# Upper bound on the germanium stored in a segregating surface layer

## Problem

An alloy $\mathrm{Si}_{1-x_0}\mathrm{Ge}_{x_0}$, with $0<x_0<1$, is grown on pure silicon at 750 °C. Use the following model, to which all results refer.

1. Growth proceeds one complete monolayer (ML) at a time. Each layer arrives with the Ge fraction $x_0$, and no atom desorbs.
2. After each arrival, the new top layer and the layer directly beneath it exchange atoms until they are in equilibrium. All deeper layers are frozen.
3. Each layer is an ideal mixture of Si and Ge. Swapping a Ge atom in the lower layer with a Si atom in the top layer lowers the energy by $E_s>0$. The assumed value is $E_s$ = 0.25 eV, independent of composition and temperature.
4. All layers have the same assumed site density, $N_s$ = 7 × 10¹⁴ cm⁻². One ML of Ge means $N_s$ atoms per unit area.

Label the top layer of the silicon substrate $n=0$ and the deposited layers $n=1,2,\dots$ The *nominal profile* $\nu_n$ is the one that would result without exchange: $\nu_0=0$ and $\nu_n=x_0$ for $n\ge1$. Boltzmann's constant is $k_B$ = 0.08617 meV/K.

**(a)** Derive the equilibrium relation between the Ge fractions of the two exchanging layers, and evaluate $K=\exp(E_s/k_BT)$.

**(b)** Show that the Ge fraction of the surface layer tends to a steady value $x_s$, and find it.

**(c)** Find the largest steady excess $x_s-x_0$ that any alloy composition can give, and the composition that gives it.

**(d)** Show that the net Ge deficit of the leading (alloy-on-silicon) interface, measured against the nominal profile, equals the steady excess. Check this layer by layer at the composition found in (c).

**(e)** For which compositions does the steady excess exceed half a monolayer?

## Solution

### (a) Exchange equilibrium

Let $s$ be the Ge fraction of the top layer and $b$ that of the layer beneath. Exchange conserves their sum $m=s+b$. Up to a term fixed by $m$, the free energy per pair of sites, one in each layer, is

$$
G=-E_s\,s+k_BT\,[\sigma(s)+\sigma(b)],\qquad \sigma(u)=u\ln u+(1-u)\ln(1-u),
$$

where $-k_B\sigma$ is the ideal entropy of mixing per site. With $b=m-s$, equilibrium requires

$$
\frac{dG}{ds}=-E_s+k_BT\left[\ln\frac{s}{1-s}-\ln\frac{b}{1-b}\right]=0 .
$$

This stationary point is the minimum, because $\sigma''(u)=1/[u(1-u)]$ is positive. Exponentiating and solving for $s$ gives

$$
\frac{s}{1-s}=K\,\frac{b}{1-b},\qquad s=f(b)\equiv\frac{Kb}{1+(K-1)b}. \tag{1}
$$

At $T$ = 1023.15 K the thermal energy is $k_BT$ = 0.08817 eV. Hence $E_s/k_BT$ = 2.835 and **$K$ = 17.04**.

### (b) Approach to the steady state

Let $s_n$ be the Ge fraction of layer $n$ while it forms the equilibrated surface, and $b_n$ its final fraction after burial. The starting value is $s_0=0$. When layer $n+1$ arrives, the exchanging pair holds $s_n+x_0$ monolayers of Ge, so

$$
s_n+x_0=s_{n+1}+b_n,\qquad s_{n+1}=f(b_n). \tag{2}
$$

The sum $b+f(b)$ rises strictly from 0 to 2 as $b$ goes from 0 to 1. Equation (2) therefore has one solution $b_n$ in this range, and $s_{n+1}$ is a continuous, strictly increasing function of $s_n$.

At a fixed point, $s_{n+1}=s_n$, the balance gives $b_n=x_0$: the layer being buried has the composition of the supply. The single fixed point is thus

$$
x_s=f(x_0)=\frac{Kx_0}{1+(K-1)x_0}. \tag{3}
$$

At the start, $s_0<s_1$ and $s_0<x_s$. An increasing map preserves both inequalities, so $s_n<s_{n+1}<x_s$ for every $n$. The sequence is increasing and bounded, and its limit is the fixed point $x_s$.

### (c) The largest excess

The steady excess, in monolayers, is

$$
\Delta(x_0)=x_s-x_0=\frac{(K-1)\,x_0(1-x_0)}{1+(K-1)x_0}. \tag{4}
$$

It vanishes at $x_0=0$ and $x_0=1$ and is positive between them, since $K>1$. Its derivative is

$$
\frac{d\Delta}{dx_0}=f'(x_0)-1=\frac{K}{[1+(K-1)x_0]^2}-1 .
$$

Write $q=\sqrt K=\exp(E_s/2k_BT)$. The derivative vanishes when $1+(q^2-1)x_0=q$, that is, at

$$
x_0^*=\frac{1}{1+q}=\frac{1}{1+\exp(E_s/2k_BT)},\qquad x_s^*=\frac{q}{1+q}=1-x_0^* . \tag{5}
$$

The excess there is

$$
\Delta_{\max}=\frac{q-1}{q+1}=\frac{q^{1/2}-q^{-1/2}}{q^{1/2}+q^{-1/2}}=\tanh\frac{E_s}{4k_BT}. \tag{6}
$$

To confirm that this is the maximum over all compositions, subtract (4) from (6):

$$
\Delta_{\max}-\Delta(x_0)=\frac{q-1}{q+1}\;\frac{[(1+q)x_0-1]^2}{1+(q^2-1)x_0}\ge0 .
$$

Equality holds at $x_0=x_0^*$ and nowhere else. Because $s_n<x_s$, the bound also covers the excess $s_n-x_0$ at every stage of the growth.

With $q$ = 4.128 and $E_s/4k_BT$ = 0.7089, the results are:

- alloy composition: **$x_0^*$ = 0.195**
- surface composition: $x_s^*$ = 0.805
- largest excess: **$\Delta_{\max}$ = 0.610 ML**
- the same excess as an areal density: $N_s\Delta_{\max}$ = 4.3 × 10¹⁴ cm⁻²

### (d) Deficit of the leading interface

After $N\ge1$ layers have been deposited, layers $0$ to $N-1$ have their final compositions. Define their net deficit as

$$
D_N=\sum_{n=0}^{N-1}(\nu_n-b_n).
$$

By (2), $b_n=x_0-(s_{n+1}-s_n)$. The sum telescopes, and with $s_0=0$,

$$
\sum_{n=0}^{N-1}b_n=Nx_0-s_N,\qquad \sum_{n=0}^{N-1}\nu_n=(N-1)x_0 .
$$

Subtracting gives $D_N=s_N-x_0$. For a thick film $s_N\to x_s$, so

$$
D_\infty=x_s-x_0\le\tanh\frac{E_s}{4k_BT}. \tag{7}
$$

The Ge missing from the buried interface is the excess carried by the surface layer.

For the layer-by-layer check, insert (1) into (2) and put $m_n=s_n+x_0$. This gives

$$
(K-1)b_n^2+B_nb_n-m_n=0,\qquad B_n=K+1-(K-1)m_n .
$$

The product of the roots is negative, and the positive root is

$$
b_n=\frac{\sqrt{B_n^2+4(K-1)m_n}-B_n}{2(K-1)} . \tag{8}
$$

Applying (8) and $s_{n+1}=f(b_n)$ in turn at $x_0=x_0^*$ gives the following values. The last column is summed directly over all buried layers, including those not listed.

| Layer $n$ | Nominal $\nu_n$ | Buried $b_n$ | Surface $s_{n+1}$ | $D_{n+1}$ (ML) |
|---|---|---|---|---|
| 0 | 0 | 0.0129 | 0.1821 | -0.0129 |
| 1 | 0.1950 | 0.0302 | 0.3469 | 0.1519 |
| 2 | 0.1950 | 0.0531 | 0.4888 | 0.2938 |
| 3 | 0.1950 | 0.0816 | 0.6022 | 0.4072 |
| 4 | 0.1950 | 0.1129 | 0.6843 | 0.4893 |
| 5 | 0.1950 | 0.1417 | 0.7377 | 0.5427 |
| 7 | 0.1950 | 0.1777 | 0.7864 | 0.5914 |
| 11 | 0.1950 | 0.1938 | 0.8038 | 0.6088 |
| 15 | 0.1950 | 0.1949 | 0.8049 | 0.6099 |

The running deficit approaches **$D_\infty$ = 0.6100 ML** from below, in agreement with (6) and (7).

The first entry, $D_1=-b_0$, is negative because the top substrate layer gains Ge in the first exchange. Equation (7) counts this gain against the loss in the deposited layers. A sum restricted to $n\ge1$ gives $x_s-x_0+b_0$ instead, here 0.6229 ML, so the bound applies to the net deficit with layer 0 included.

### (e) Compositions that store more than half a monolayer

By (4), the condition $\Delta>1/2$ is equivalent to

$$
x_0^2-\frac{x_0}{2}+\frac{1}{2(K-1)}<0 .
$$

It holds between the roots

$$
x_\pm=\frac14\left[1\pm\sqrt{\frac{K-9}{K-1}}\right].
$$

At 750 °C the excess, and with it the net interface deficit, exceeds half a monolayer for **0.0730 < $x_0$ < 0.427**.

The interval exists when $K>9$. This agrees with (6), which gives $\Delta_{\max}=1/2$ at $q=3$. In the model, no composition stores an excess of more than half a monolayer once the temperature reaches $E_s/(k_B\ln 9)$ = 1320 K.

Compared with half a monolayer, the steady excess $\Delta(x_0)$ of (4), plotted for $E_s$ = 0.25 eV, is larger over a wide range of compositions at 500 °C, larger only between the marked roots $x_-$ and $x_+$ at 750 °C, and just equal at its peak at 1047 °C, where $K=9$. As the temperature rises, the maximum falls and moves toward more Ge-rich alloys, as (5) and (6) require, and the interval closes at $x_0=1/4$.

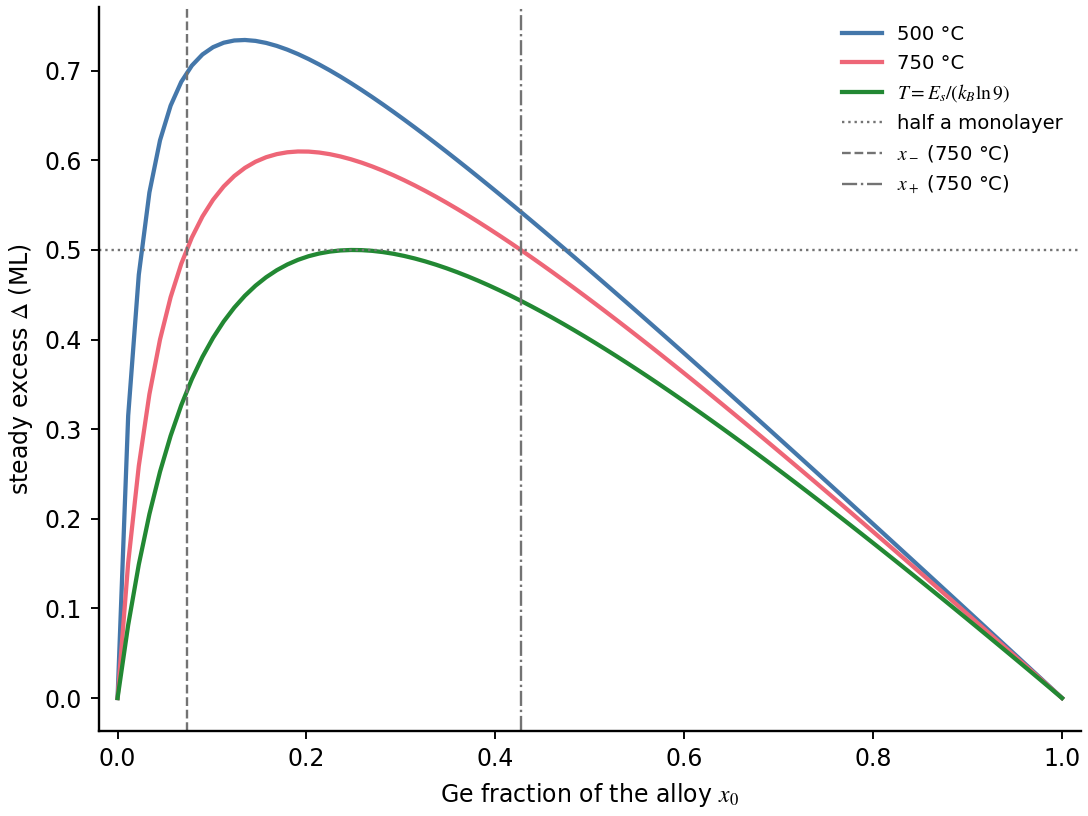

